# The width of a projector, from the depth of a dip

Two new curves, A and B, and I didn't note the projector widths that went into them. I want to get them back from the curves.

The setup is a one-dimensional model. An orbital, a smooth Gaussian hump, is stored only at grid nodes a distance $h$ apart, with straight lines filling the gaps. A projector, a much narrower Gaussian of standard deviation $\sigma$, sits at the top of the hump. The overlap is the integral of projector times orbital. I slide the pair together across the grid, with the projector's centre at $x_0$, and record how wrong the overlap is.

Both curves dip when the projector sits on a node, which makes sense: the stored orbital is exact there. But neither dip reaches zero. A projector as thin as a needle would see only the exact value. A wider one also collects from both sides of the node, where the straight lines miss the curve. So the error left at the bottom should measure the width.

The height of a curve also depends on how strongly the orbital bends, which I don't know either. Dividing the bottom of a curve by its top cancels the bending. Panel (a) maps this kind of ratio for every position and width; each number stands just above its arch.

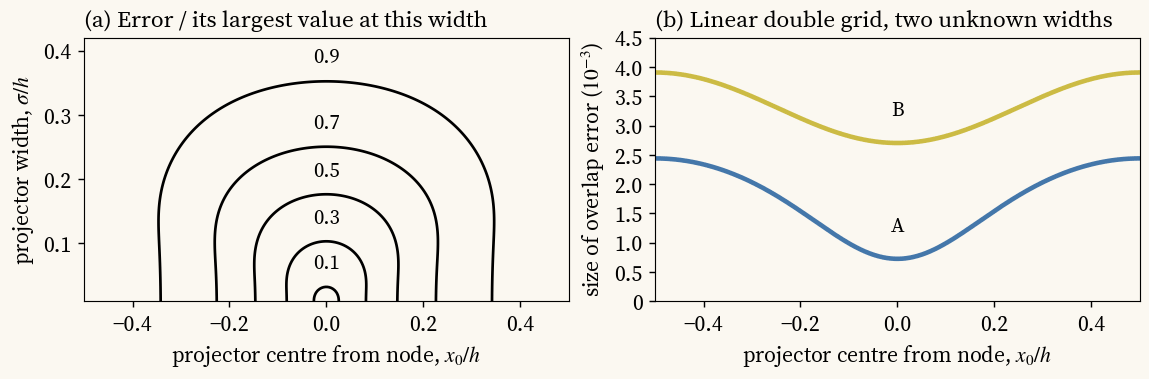

**Curve A.** Bottom about 0.73, top about 2.45, so the ratio is 0.30. In panel (a) I go up the line $x_0 = 0$ to the crown of the 0.3 arch and read across: $\sigma \approx 0.10\,h$.

**Does a quick sum agree?** Let $t$ be the fraction of the way from one node to the next. For a gently bending orbital, the gap between curve and straight line is proportional to $t(1-t) = t - t^2$. I average this over the projector, with $\sigma = 0.10\,h$.

- On a node: the mean distance from the centre of a Gaussian is $0.80\,\sigma$, so the average is $0.080 - 0.010 = 0.070$.
- Midway between nodes: with $t = \tfrac12 + u$ the gap is $\tfrac14 - u^2$, so the average is $0.250 - 0.010 = 0.240$.

The ratio is $0.070/0.240 = 0.29$. The explanation holds, and I didn't need the map to get it.

**Another point on the same curve.** A passes half its top value, about 1.2, roughly $0.15\,h$ from the node. The 0.5 arch at my width stands at the same distance. Good, but the lower sides of that arch are almost vertical. A needle would give nearly the same crossing: $t(1-t) = \tfrac18$ has the solution $t = 0.146$. So this point supports the picture of straight lines under a bending curve, yet says almost nothing about the width. That information sits in the bottom of the dip.

**Curve B.** Same procedure: bottom over top is $2.7/3.9 = 0.69$, practically the 0.7 arch. Its crown gives the width, and B's projector turns out to be well over twice as wide as A's.

My short sum would be rougher here. Midway between nodes, the tails of so wide a projector reach into the neighbouring cells, where the gap starts again from zero and grows, while $t(1-t)$ runs on to negative values. The map includes those tails.

**Why is B higher?** Its wider projector explains the raised bottom, but what about the top? Midway between nodes the gap is at its largest, so spreading the projector out brings in places where the gap is smaller. Extra width should *lower* the top. Yet B's top is $3.9/2.45 = 1.6$ times A's.

Grid spacing, projector area and orbital peak height are the same in both runs. That leaves the orbital: B's must bend more sharply at its peak, by a factor of more than 1.6, since it also has to make up for what the wider projector takes away.

So each curve holds two hidden quantities. The ratio of bottom to top gives the projector's width, and once that is known, the height gives the bending of the orbital.